# Weak-inversion area law and geometric threshold shift

In an undoped, long-channel transistor body, the electron charge per unit length is proportional to the cross-sectional area $A$ in weak inversion and to the gated perimeter $P$ in strong inversion. When threshold is defined by a fixed charge per unit of gated perimeter, chosen within weak inversion, the shape of the body enters the threshold voltage through the single length $A/P$. Two bodies with the same material and gate work function then differ in threshold by

$$V_{T2}-V_{T1}=\frac{kT}{q}\ln\frac{A_1/P_1}{A_2/P_2}.$$

## 1. Premises and conventions

The body is an n-channel with a connected cross-section $\Omega$ of area $A$ and a piecewise smooth boundary. The part $\Gamma$ of the boundary faces the gate and has length $P>0$. The permittivity of the body is $\varepsilon$, the elementary charge is $q>0$, and the thermal voltage is $\phi_t=kT/q$, with $k$ the Boltzmann constant and $T$ the temperature.

Electron charges are counted as positive magnitudes. With $n$ the electron density, we write

$$\rho=qn,\qquad Q=\int_\Omega\rho\,dA,\qquad \sigma=\frac{Q}{P},\qquad \bar\rho=\frac{Q}{A}.$$

Thus $Q$ is the charge per unit channel length, $\sigma$ is the charge per unit of gated surface, and $\bar\rho$ is the mean charge density. The results hold under four premises.

1. **Long channel in equilibrium.** Nothing varies along the channel axis. Source and drain are at the same potential and fix one Fermi level in the body. The gate voltage $V_G$ is measured from them.
2. **Undoped body.** The charge in the body consists of conduction electrons. Dopant, hole, trapped and fixed charges are set to zero.
3. **Classical, nondegenerate electrons.** The density follows the local electrostatic potential $\psi$ by Boltzmann statistics, with no confinement energy. The intrinsic density $n_i$ is the same for every cross-section.
4. **One gate with a uniform dielectric.** The dielectric acts as a local capacitance $C$ per unit area of body surface, constant along $\Gamma$. No electric flux crosses the ungated part of the boundary.

We put $\psi=0$ where the intrinsic level coincides with the Fermi level, so premise 3 reads

$$n=n_i\,e^{\psi/\phi_t}.\tag{1}$$

On this scale the gate is at the potential $U=V_G-V_0$, where $qV_0$ is the work function of the gate minus that of the intrinsic semiconductor.

## 2. The electrostatic problem

Electrons carry negative charge, so Poisson's equation is $\varepsilon\nabla^2\psi=\rho$. Continuity of the electric displacement on $\Gamma$ gives $\varepsilon\,\partial_\nu\psi=C(U-\psi)$, where $\partial_\nu$ is the outward normal derivative. In terms of the potential drop from the gate, $v=U-\psi$, the problem becomes

$$-\varepsilon\nabla^2v=\rho\ \text{ in }\Omega,\qquad \varepsilon\,\partial_\nu v+Cv=0\ \text{ on }\Gamma,\qquad \partial_\nu v=0\ \text{ elsewhere}.\tag{2}$$

Taking the logarithm of (1) shows that at every point of the body

$$U=\phi_t\ln\frac{\rho}{qn_i}+v.\tag{3}$$

Integrating (2) over $\Omega$ with the divergence theorem gives Gauss's law,

$$Q=C\int_\Gamma v\,ds.\tag{4}$$

Problem (2) is linear in its source. For any source $f$, call its solution $v_f=Gf$, and write $(f,g)=\int_\Omega fg\,dA$. Green's first identity and the boundary conditions give

$$(f,Gg)=\varepsilon\int_\Omega\nabla v_f\cdot\nabla v_g\,dA+C\int_\Gamma v_fv_g\,ds.\tag{5}$$

The right side is unchanged when $f$ and $g$ are exchanged, and it is a sum of squares when $f=g$. Hence $G$ is **symmetric**, $(f,Gg)=(g,Gf)$, and **positive**, $(f,Gf)\ge0$.

Now take two solutions, $a$ and $b$. Subtract their versions of (3), multiply by $\Delta\rho=\rho_a-\rho_b$ and integrate:

$$(U_a-U_b)(Q_a-Q_b)=\phi_t\int_\Omega\Delta\rho\,\ln\frac{\rho_a}{\rho_b}\,dA+(\Delta\rho,G\Delta\rho).$$

The logarithm has the sign of $\Delta\rho$, so the right side is positive unless the two densities coincide. The solution at a given gate voltage is therefore unique, and $Q$ increases strictly with $U$. A prescribed charge consequently defines a single gate voltage.

## 3. Gate voltage as a function of charge

If the potential equalled $U$ throughout the body, (1) would give $Q=qn_iA\,e^{U/\phi_t}$. We define $\delta$ as the gate voltage needed in excess of this flat-potential value:

$$U=\phi_t\ln\frac{Q}{qn_iA}+\delta.\tag{6}$$

Comparison with (3) gives, at every point,

$$\delta=\phi_t\ln\frac{\rho}{\bar\rho}+v.\tag{7}$$

Since $\delta$ is a constant, it equals any weighted average of the right side. Two choices of weight bound it from below and from above.

### Lower bound: average with the charge

Multiply (7) by $\rho/Q$ and integrate:

$$\delta=\frac{\phi_t}{Q}\int_\Omega\rho\ln\frac{\rho}{\bar\rho}\,dA+\frac{(\rho,G\rho)}{Q}.$$

The inequality $x\ln x\ge x-1$, with $x=\rho/\bar\rho$, shows that the integral is at least $\int_\Omega(\rho-\bar\rho)\,dA=0$. In the second term we use (5), drop the nonnegative gradient part, and apply the Cauchy–Schwarz inequality followed by (4):

$$(\rho,G\rho)\ge C\int_\Gamma v^2\,ds\ge\frac{C}{P}\left(\int_\Gamma v\,ds\right)^2=\frac{Q^2}{CP}.$$

Dividing by $Q$ gives

$$\delta\ge\frac{\sigma}{C}.\tag{8}$$

### Upper bound: average over the area

Multiply (7) by $\bar\rho/Q=1/A$ and integrate:

$$\delta=\frac{\phi_t}{A}\int_\Omega\ln\frac{\rho}{\bar\rho}\,dA+\frac{(\bar\rho,G\rho)}{Q}.$$

Because $\ln x\le x-1$, the integral is at most zero. To bound the second term, multiply (7) by $\rho-\bar\rho$ and integrate. The constant $\delta$ drops out, leaving

$$(\rho-\bar\rho,G\rho)=-\phi_t\int_\Omega(\rho-\bar\rho)\ln\frac{\rho}{\bar\rho}\,dA\le0.$$

Subtracting the nonnegative quantity $(\rho-\bar\rho,G(\rho-\bar\rho))$ gives $(\rho-\bar\rho,G\bar\rho)\le0$. By the symmetry of $G$, this is $(\bar\rho,G\rho)\le(\bar\rho,G\bar\rho)$. The mean potential drop is thus no larger than the mean drop that the same charge would produce if spread uniformly. The latter is $(\bar\rho,G\bar\rho)/Q=\sigma/C_u$, where

$$\frac{1}{C_u}=\frac{P}{A^2}\,(1,G1).\tag{9}$$

Here $G1$ solves (2) with a unit source. The capacitance per area $C_u$ is fixed by the shape, $\varepsilon$ and $C$, and does not depend on the charge. Together with (8), we have for every $Q>0$

$$\frac{\sigma}{C}\le\delta\le\frac{\sigma}{C_u}.\tag{10}$$

## 4. Weak inversion: the area law

Solving (6) for the charge gives $Q=Q_w\,e^{-\delta/\phi_t}$. With (10) and $e^{-x}\ge1-x$,

$$Q_w=qn_iA\,e^{(V_G-V_0)/\phi_t},\qquad 1-\frac{\sigma}{C_u\phi_t}\le\frac{Q}{Q_w}\le1.\tag{11}$$

We define **weak inversion** by $\sigma\ll C_u\phi_t$. This condition is reached by lowering the gate voltage, since $Q\le Q_w$ and $Q_w$ tends to zero. In weak inversion $Q$ equals $Q_w$ with a relative error of at most $\sigma/(C_u\phi_t)$.

This is the **area law**. The expression $Q_w$ contains neither the perimeter nor the gate capacitance. The mean potential drop is far below $\phi_t$, so the body follows the gate and the whole cross-section holds charge. Two bodies with the same $n_i$ and $V_0$, at the same gate voltage, hold charges in the ratio $A_1/A_2$.

## 5. Strong inversion: the perimeter law

**Strong inversion** is the limit of large $Q$. Equations (6) and (8) bound $U$ from below. For an upper bound suited to this limit, take a strip of width $d$ and area $A_d$ along $\Gamma$, inside the body. Let $f=1/A_d$ in the strip and $f=0$ elsewhere, and average (3) with the weight $f$.

The logarithm is concave and the strip holds at most the charge $Q$, so the first term averages to at most $\phi_t\ln[Q/(qn_iA_d)]$. The second term averages to $(f,G\rho)=(\rho,Gf)\le Qg_d$, where $g_d$ is the maximum of $Gf$ over the body. Therefore

$$\phi_t\ln\frac{Q}{qn_iA}+\frac{Q}{CP}\le U\le\phi_t\ln\frac{Q}{qn_iA_d}+Qg_d.\tag{12}$$

Divide by $Q$ and let $Q\to\infty$ at fixed $d$. The logarithmic terms vanish, and all limiting values of $U/Q$ lie between $1/(CP)$ and $g_d$.

Now let $d\to0$. The source $f$ becomes a uniform sheet of density $1/P$ on $\Gamma$. Inside the body its potential obeys $\nabla^2v=0$, with $\varepsilon\,\partial_\nu v+Cv=1/P$ on $\Gamma$, and the constant $v=1/(CP)$ solves this problem. The potential is continuous through a charge sheet, so $g_d\to1/(CP)$. The two bounds meet:

$$\frac{Q}{CP\,(V_G-V_0)}\to1\qquad\text{as }Q\to\infty.\tag{13}$$

This is the **perimeter law**, in which the area no longer appears. At the same gate voltage, two bodies hold charges in the limiting ratio $C_1P_1/(C_2P_2)$. For equal capacitance per area this is $P_1/P_2$.

## 6. The threshold shift

We define the threshold voltage $V_T$ as the gate voltage at which $\sigma$ reaches a chosen value $\sigma_T$, the same for all bodies compared. Putting $Q=\sigma_TP$ into (6) gives

$$V_T=V_0+\phi_t\ln\frac{\sigma_T}{qn_i\,(A/P)}+\delta.\tag{14}$$

Take two bodies of the same semiconductor, at the same temperature and with the same $V_0$. In the difference of their thresholds $V_0$ cancels, and so do $n_i$ and $\sigma_T$ inside the logarithm:

$$V_{T2}-V_{T1}=\phi_t\ln\frac{A_1/P_1}{A_2/P_2}+(\delta_2-\delta_1).\tag{15}$$

Applying (10) to each body bounds the remainder:

$$\sigma_T\left(\frac{1}{C_2}-\frac{1}{C_{u,1}}\right)\le\delta_2-\delta_1\le\sigma_T\left(\frac{1}{C_{u,2}}-\frac{1}{C_1}\right).\tag{16}$$

Both bounds are proportional to $\sigma_T$. If the criterion lies in weak inversion for both bodies, the remainder is small compared with $\phi_t$, and in the limit $\sigma_T\to0$

$$\boxed{V_{T2}-V_{T1}=\frac{kT}{q}\ln\frac{A_1/P_1}{A_2/P_2}}\tag{17}$$

The sign follows from the mean density at threshold, $\sigma_T/[q(A/P)]$. A body with less area behind each unit of gated perimeter needs a higher density to meet the criterion, and each factor $e$ in density costs $\phi_t$ of gate voltage. The body with the smaller $A/P$ has the higher threshold.

| Cross-section | $A$ | $P$ | $A/P$ |
|---|---|---|---|
| Wire of radius $R$, gated all around | $\pi R^2$ | $2\pi R$ | $R/2$ |
| Sheet of width $W$ and thickness $H$, gated all around | $WH$ | $2(W+H)$ | $WH/[2(W+H)]$ |
| Fin of width $W$ and height $H$, gated on top and sides | $WH$ | $W+2H$ | $WH/(W+2H)$ |

For $W\gg H$ the sheet has $A/P\to H/2$, so by (17) it has the threshold of a wire of radius $R=H$.

The form of (17) depends on the criterion. If a fixed charge per length $Q$ is prescribed in place of a fixed $\sigma$, then (6) gives the weak-inversion shift $\phi_t\ln(A_1/A_2)$. For circular wires this is twice the shift (17).

## 7. The circular wire in closed form

Consider a wire of radius $R$ inside a coaxial dielectric of thickness $t$ and permittivity $\varepsilon_{ox}$. By uniqueness, the solution has the rotational symmetry of the wire. Gauss's law gives a field of magnitude $\sigma R/(\varepsilon_{ox}r)$ at radius $r$ in the dielectric. Its integral from $R$ to $R+t$ is the drop $\sigma/C$, so

$$C=\frac{\varepsilon_{ox}}{R\ln(1+t/R)}.\tag{18}$$

Inside the wire, try the potential

$$\psi(r)=\psi_0-2\phi_t\ln\left(1-\frac{br^2}{R^2}\right),\qquad 0<b<1,$$

which is regular on the axis. Differentiation and (1) give, respectively,

$$\frac{\varepsilon}{r}\frac{d}{dr}\left(r\frac{d\psi}{dr}\right)=\frac{8\varepsilon\phi_tb/R^2}{(1-br^2/R^2)^2},\qquad \rho(r)=\frac{\rho_0}{(1-br^2/R^2)^2},$$

with $\rho_0=qn_ie^{\psi_0/\phi_t}$. Poisson's equation is satisfied when $\rho_0=8\varepsilon\phi_tb/R^2$. The surface field then fixes the charge:

$$\sigma=\varepsilon\,\psi'(R)=\sigma_R\,\frac{b}{1-b},\qquad \sigma_R=\frac{4\varepsilon\phi_t}{R}.$$

The mean density is $\bar\rho=2\sigma/R=\rho_0/(1-b)$, so $\rho(R)/\bar\rho=1/(1-b)=1+\sigma/\sigma_R$. Evaluating (7) at the surface, where $v=\sigma/C$, yields

$$\delta=\frac{\sigma}{C}+\phi_t\ln\left(1+\frac{\sigma}{\sigma_R}\right).\tag{19}$$

For a unit source, (2) is solved by $G1=(R^2-r^2)/(4\varepsilon)+R/(2C)$. Its area average is $R^2/(8\varepsilon)+R/(2C)$, and (9) becomes

$$\frac{1}{C_u}=\frac1C+\frac{R}{4\varepsilon}=\frac1C+\frac{\phi_t}{\sigma_R}.$$

For the wire, the bounds (10) therefore reduce to $0\le\ln(1+x)\le x$ with $x=\sigma/\sigma_R$. Inserting (19) and $Q/A=2\sigma/R$ into (6) gives the relation between charge and voltage at any bias:

$$V_G-V_0=\frac{\sigma}{C}+\phi_t\ln\frac{\sigma(\sigma+\sigma_R)}{2qn_i\varepsilon\phi_t}.\tag{20}$$

For $\sigma\gg\sigma_R$ the radius drops out of the logarithm. Wires with equal $C$ then carry the same $\sigma$ at the same gate voltage, in agreement with the perimeter law. Subtracting (20) for two radii at $\sigma=\sigma_T$ gives the shift for any criterion:

$$V_{T2}-V_{T1}=\phi_t\ln\frac{\sigma_T+\sigma_{R_2}}{\sigma_T+\sigma_{R_1}}+\sigma_T\left(\frac1{C_2}-\frac1{C_1}\right).\tag{21}$$

As $\sigma_T\to0$ this tends to $\phi_t\ln(R_1/R_2)$, which is (17) with $A/P=R/2$.

## 8. Numerical illustration: thinning a silicon wire

A silicon wire, described by premises 1 to 4, is reduced from $R_1=$ 10 nm to $R_2=$ 4 nm at $T=$ 300 K. The thermal voltage is 25.85 mV, and $A/P$ falls by a factor of 2.5. Equation (17) gives a threshold increase of

**$V_{T2}-V_{T1}=$ 23.7 mV.**

To evaluate the remainder, we use the static dielectric constant of silicon, 11.7 (compiled value, Ioffe Institute). We assume a model dielectric of relative permittivity 4 and thickness 1 nm, and we assume the criterion $\sigma_T/q=$ 1.0 × 10¹⁰ cm⁻². The numbers that depend on these three assumptions are those of the model.

| Quantity | Wire 1 | Wire 2 |
|---|---|---|
| $A/P$ (nm) | 5.0 | 2.0 |
| Mean electron density at threshold (cm⁻³) | 2.0 × 10¹⁶ | 5.0 × 10¹⁶ |
| $C$ from (18) (F/m²) | 0.0372 | 0.0397 |
| $\sigma_R/q$ (cm⁻²) | 6.69 × 10¹¹ | 1.67 × 10¹² |
| $\sigma_T/(C_u\phi_t)$ | 0.032 | 0.022 |
| $\delta$ from (19) (mV) | 0.815 | 0.558 |

The ratio $\sigma_T/(C_u\phi_t)$ is below 1/20 for both wires, so the criterion lies in weak inversion. The bounds (16) place the remainder between −0.41 mV and 0.13 mV. Its value from (19) is −0.26 mV, and the full shift (21) is 23.4 mV, which is 1.1 % below the geometric value. With an assumed higher criterion of $\sigma_T/q=$ 1.0 × 10¹² cm⁻², $\sigma_T$ exceeds $C_u\phi_t$ in both wires, and (21) gives 9.43 mV, less than half the geometric value.

The criterion $\sigma_T/q$ is varied in the figure, which compares the full shift (21) with the geometric shift (17) for $R_1=$ 10 nm and $R_2=$ 4 nm at $T=$ 300 K, with the same model dielectric. Deep in weak inversion the full shift approaches the geometric value of 23.7 mV and hardly depends on the criterion. It falls well below that value as $\sigma_T$ nears and passes $C_u\phi_t$, marked for wire 1 at $\sigma_T/q=$ 3.2 × 10¹¹ cm⁻².

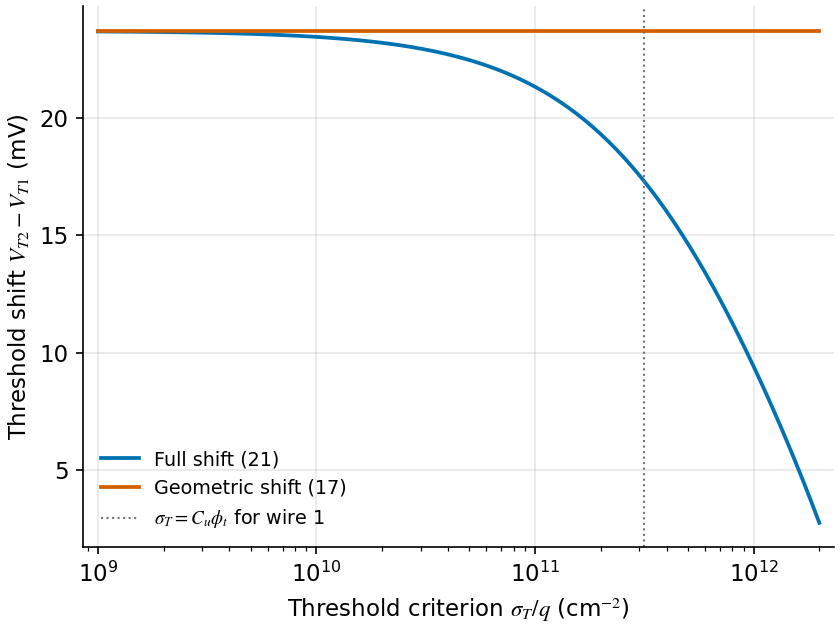

To compare the two wires at equal gate voltage, we return to the lower criterion and measure $V_G$ from $V_{\rm ref}=V_0+\phi_t\ln[2\sigma_T/(qn_iR_1)]$, the threshold (14) of wire 1 without $\delta$. Equations (6) and (19) then take a form free of $n_i$ and $V_0$:

$$V_G-V_{\rm ref}=\phi_t\ln\frac{\sigma R_1}{\sigma_TR}+\frac{\sigma}{C}+\phi_t\ln\left(1+\frac{\sigma}{\sigma_R}\right).\tag{22}$$

Solving (22) for each wire and using $Q=2\pi R\sigma$ gives the following charges.

| $V_G-V_{\rm ref}$ (V) | $\sigma_1/q$ (cm⁻²) | $\sigma_2/q$ (cm⁻²) | $Q_1/Q_2$ |
|---|---|---|---|
| −0.1 | 2.09 × 10⁸ | 8.36 × 10⁷ | 6.25 |
| 0.1 | 2.38 × 10¹¹ | 1.41 × 10¹¹ | 4.20 |
| 0.2 | 1.17 × 10¹² | 1.06 × 10¹² | 2.76 |
| 0.5 | 6.32 × 10¹² | 6.61 × 10¹² | 2.39 |

As the gate voltage rises, the charge ratio falls from the area ratio $A_1/A_2=$ 6.25 toward the limit set by (13), $C_1P_1/(C_2P_2)=$ 2.34. This limit is the perimeter ratio 2.5 multiplied by $C_1/C_2=$ 0.936.